# Estimating the speed of a vanishing edge

The figure shows calculated cross-sections of two etched ridges on a cubic crystal. The rates are model values, measured normal to each plane, and (113) is the only facet allowed between (001) and (111). Both ridges have the same (001) and (111) rates.

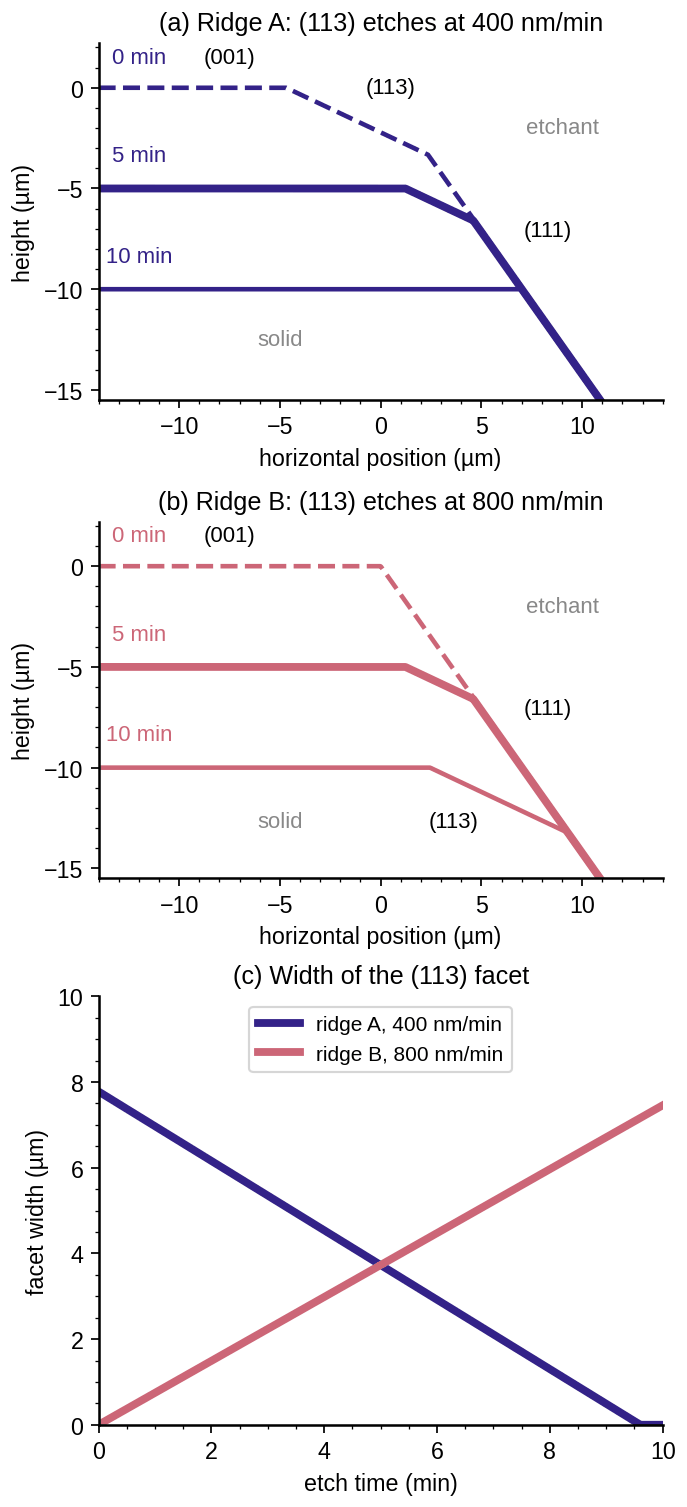

**1. You stop both etches at 5 min. Can the profiles tell you which ridge has the faster (113) facet?**

No. Compare the thick lines in (a) and (b): the corners sit at the same positions. One facet is shrinking and the other growing, and they happen to pass through the same width. A second etch time is needed to tell them apart.

**2. In ridge B, is (113) faster than the (001) top it cuts into?**

It is slower. The top in (b) drops 5 µm in 5 min, or 1000 nm/min, against 800 nm/min for (113). Yet the facet widens, because its competitor is the edge where (001) and (111) would meet. The (111) wall barely etches, so this edge slides down the wall and outward. The outward motion offsets part of the descent when both are projected on the (113) normal. The facet only has to recede faster than that projected speed, $c$.

**3. How large is $c$? Use panel (c) alone.**

A facet receding at the rate $R$ gains or loses depth relative to the edge at $R-c$. With fixed face angles, its width changes in proportion:

$$\frac{dw}{dt}=\kappa\,(R-c),$$

where $w$ is the width and $\kappa$ a geometric constant common to both ridges. The slopes are about $-0.81$ µm/min for A, before its facet vanishes, and $+0.75$ µm/min for B. Interpolating to zero slope gives

$$c\approx 400+400\times\frac{0.81}{0.81+0.75}\approx 610\ \text{nm/min}.$$

At this rate a bevel would keep its width, and a sharp edge would stay sharp.

**4. Can you check $c$ without using any facet width?**

Yes, by tracking the edge itself. In (a), extend the dashed (001) and (111) lines until they meet: this virtual edge starts at the origin. By 10 min the bevel has gone and the edge is real. Read its horizontal position $X$, in µm, at the corner of the thin line.

The (113) normal is tilted $25.2^\circ$ from vertical, towards the wall. Along it, the edge has receded by

$$10\cos25.2^\circ-X\sin25.2^\circ$$

in µm. Divide by 10 min, and your reading should return $c$ to within a few per cent. The agreement also shows that the lost bevel leaves no trace: the final corner is where an initially sharp ridge with ridge A's rates would have put it.